# When can a C54 cylinder grow through a C49 film?

My first attempt below is wrong. It charges the C54 nucleus for its whole top and bottom interfaces, although C49 interfaces of the same area disappear. I keep it because the error moves the thickness threshold across the thickness of my film.

## Premises and signs

A C49 TiSi$_2$ film of uniform thickness $h$ lies on silicon, with a process gas above it. A C54 nucleus of the same composition spans the film as an upright cylinder of radius $r$. I take temperature and pressure as fixed, equal densities for the two phases, flat interfaces and no elastic energy. The cylinder forms inside one C49 grain, so it consumes no grain boundary.

- $g>0$ is the free energy per volume of C49 minus that of C54.
- $s>0$ is the energy per area of the C54/C49 side wall, independent of $r$.
- $a$ is the energy per area of the C54/gas interface plus that of the C54/Si interface.
- $p$ is the same sum for C49/gas and C49/Si.

The film is 100 nm thick. The energies are assumed model values, so the numerical results belong to the model:

- $g$ = 2 × 10⁷ J/m³ and $s$ = 0.1 J/m² (both assumed).
- C54/gas 1.6 J/m² and C54/Si 0.9 J/m² (both assumed), so $a$ = 2.50 J/m².
- C49/gas 1.2 J/m² and C49/Si 0.7 J/m² (both assumed), so $p$ = 1.90 J/m².

## Wrong attempt

**This section is wrong from its first equation on.**

The nucleus gains $\pi r^2 h g$ from its volume and pays for its side wall, its top and its bottom. I wrote

$$\Delta G_{\text{wrong}}(r)=-\pi r^2hg+2\pi rhs+\pi r^2a .$$

Setting the derivative with respect to $r$ to zero gave

$$r^*_{\text{wrong}}=\frac{hs}{hg-a},\qquad \Delta G^*_{\text{wrong}}=\frac{\pi h^2s^2}{hg-a}.$$

A positive critical radius then needs $h>a/g$, which is 125 nm. My film is thinner than that, so I concluded that a C54 cylinder of any radius would shrink in it. That conclusion is false in this model.

## The symptom

I tried the same rule on a round trip. Take a laterally periodic film, convert all of it to C54, then convert all of it back to C49. No side wall remains after either conversion, so the free energy change per film area has a bulk part and an interface part.

By the faulty rule, the forward step costs $a-hg$, or 0.500 J/m². The reverse step creates C49 interfaces and loses the bulk gain, so it costs $p+hg$, or 3.90 J/m². The sum is

$$(a-hg)+(p+hg)=a+p,$$

which is 4.40 J/m². Yet the film is back in its initial state. Free energy is a function of state, so the sum must be zero. The bulk terms cancel as they should, which leaves the interface terms as the culprit.

A second check points to the same place. If C54 and C49 had equal interface energies, replacing one by the other would leave the top and bottom energy unchanged. The faulty rule would still demand a minimum thickness $a/g$.

## The faulty line

The bad term is $+\pi r^2a$ in the first equation of the wrong attempt. It counts the interfaces present after the change and omits those present before it. The area $\pi r^2$ at the top and at the bottom was already covered by C49 interfaces, with energy $\pi r^2p$. The term must therefore be $\pi r^2(a-p)$.

The side wall keeps its full energy $2\pi rhs$, because no interface stood there in the parent grain.

## Mended derivation

I define the change in top-plus-bottom energy per area as

$$d=a-p .$$

Here $d$ = 0.600 J/m², which is positive. Subtracting the initial free energy from the final one gives

$$\Delta G(r)=-\pi r^2(hg-d)+2\pi rhs .$$

Its slope is

$$\frac{d\,\Delta G}{dr}=2\pi hs-2\pi r(hg-d).$$

**Threshold.** If $h\le d/g$, the second term of the slope is zero or positive. The slope is then positive at every radius, so growth raises the free energy and the cylinder cannot grow spontaneously. If $h>d/g$, the slope changes from positive to negative at

$$r^*=\frac{hs}{hg-d}.$$

This is a maximum of $\Delta G$. A cylinder wider than $r^*$ lowers its free energy by growing. Inserting $r^*$ gives the barrier

$$\Delta G^*=\frac{\pi h^2s^2}{hg-d}.$$

**Thickness of least barrier.** I now vary $h$ at fixed $g$, $s$ and $d>0$. With $u=hg-d>0$, I have $h=(u+d)/g$, and therefore

$$\Delta G^*=\frac{\pi s^2}{g^2}\,\frac{(u+d)^2}{u}
=\frac{\pi s^2}{g^2}\left[4d+\frac{(u-d)^2}{u}\right].$$

The last term is never negative and vanishes at $u=d$. The barrier is thus smallest at

$$h=\frac{2d}{g},\qquad \Delta G^*_{\min}=\frac{4\pi d s^2}{g^2}.$$

Towards $h=d/g$ the barrier diverges because the net gain per area vanishes. For large $h$ it rises because the side wall becomes taller.

The round trip now closes: the forward step gives $d-hg$, the reverse step gives $-d+hg$, and the sum is zero. For equal interface energies $d=0$, and the threshold thickness is zero too.

## Size of the error in my film

The first row of the table is the free energy change per area for converting the whole 100 nm film.

| Quantity | Wrong, with $a$ | Mended, with $d$ |
|---|---:|---:|
| Conversion energy (J/m²) | 0.500 | −1.40 |
| Threshold thickness (nm) | 125 | 30 |
| Thickness of least barrier (nm) | 250 | 60 |
| Least barrier (eV) | 4900 | 1180 |

The slip raises the threshold by

$$\frac{a}{g}-\frac{d}{g}=\frac{p}{g},$$

which is 95 nm. As a ratio, the wrong threshold is $a/d$ = 4.17 times the mended one. The film lies between the two thresholds, so the slip reverses the verdict: growth is allowed, where I had ruled it out.

For the 100 nm film the mended critical radius is 7.14 nm and the barrier is 1400 eV. The film is thicker than the thickness of least barrier, and its barrier is 1.19 times the least one.

The mended barrier has its minimum at a film thickness of 60 nm. The plot shows $\Delta G^*$ against $h$ above the mended threshold, with $g$ = 2 × 10⁷ J/m³, $s$ = 0.1 J/m² and $d$ = 0.600 J/m² held fixed. My film lies on the rising side of the minimum, where the barrier is finite, although it is thinner than the wrong threshold $a/g$.

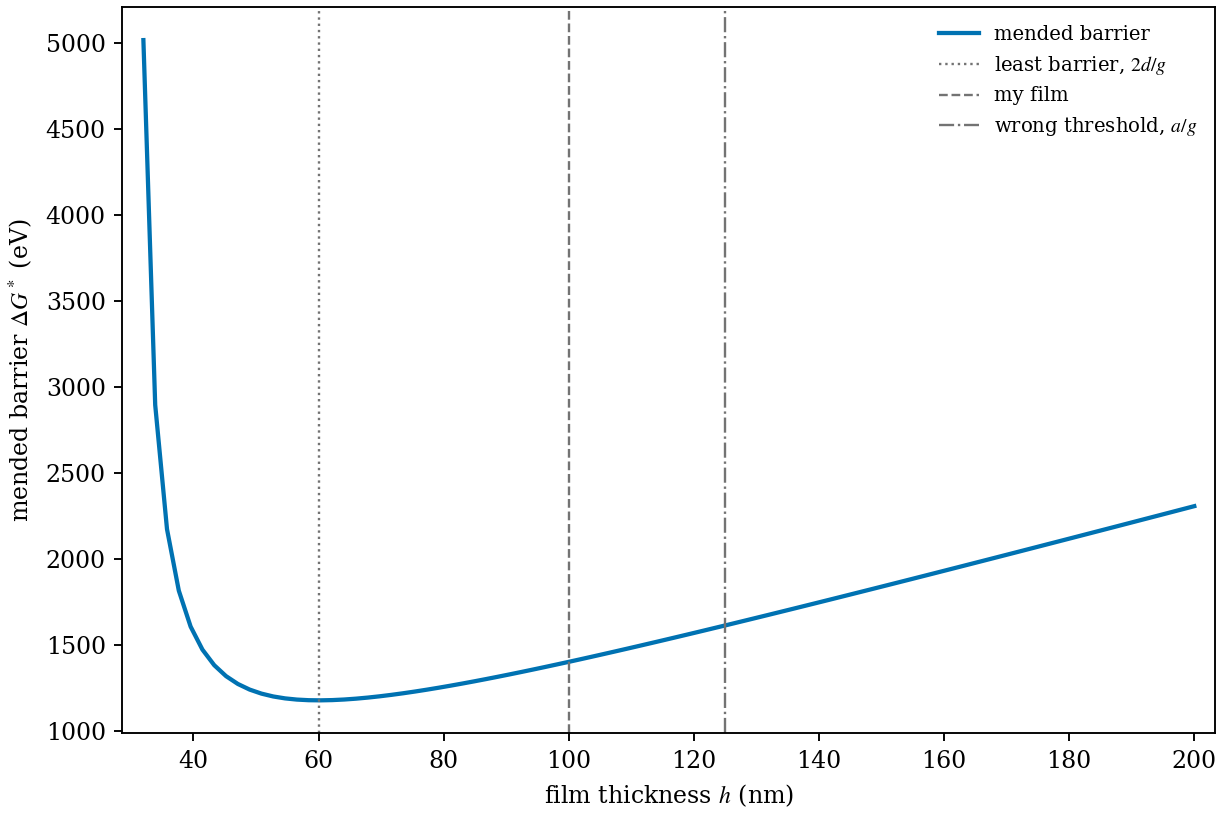

Permission to grow does not supply the nucleus. At an anneal temperature of 1000 K the barrier is 1.63 × 10⁴ $k_BT$. I assume 10⁶⁰ independent trials, each succeeding with probability $\exp(-\Delta G^*/k_BT)$. The natural logarithm of the expected number of successes is then −1.61 × 10⁴, so the expected number is below one. In this model, the mended threshold tells me whether a sufficiently wide C54 cylinder can grow once it is present. It does not tell me that thermal fluctuations will make one.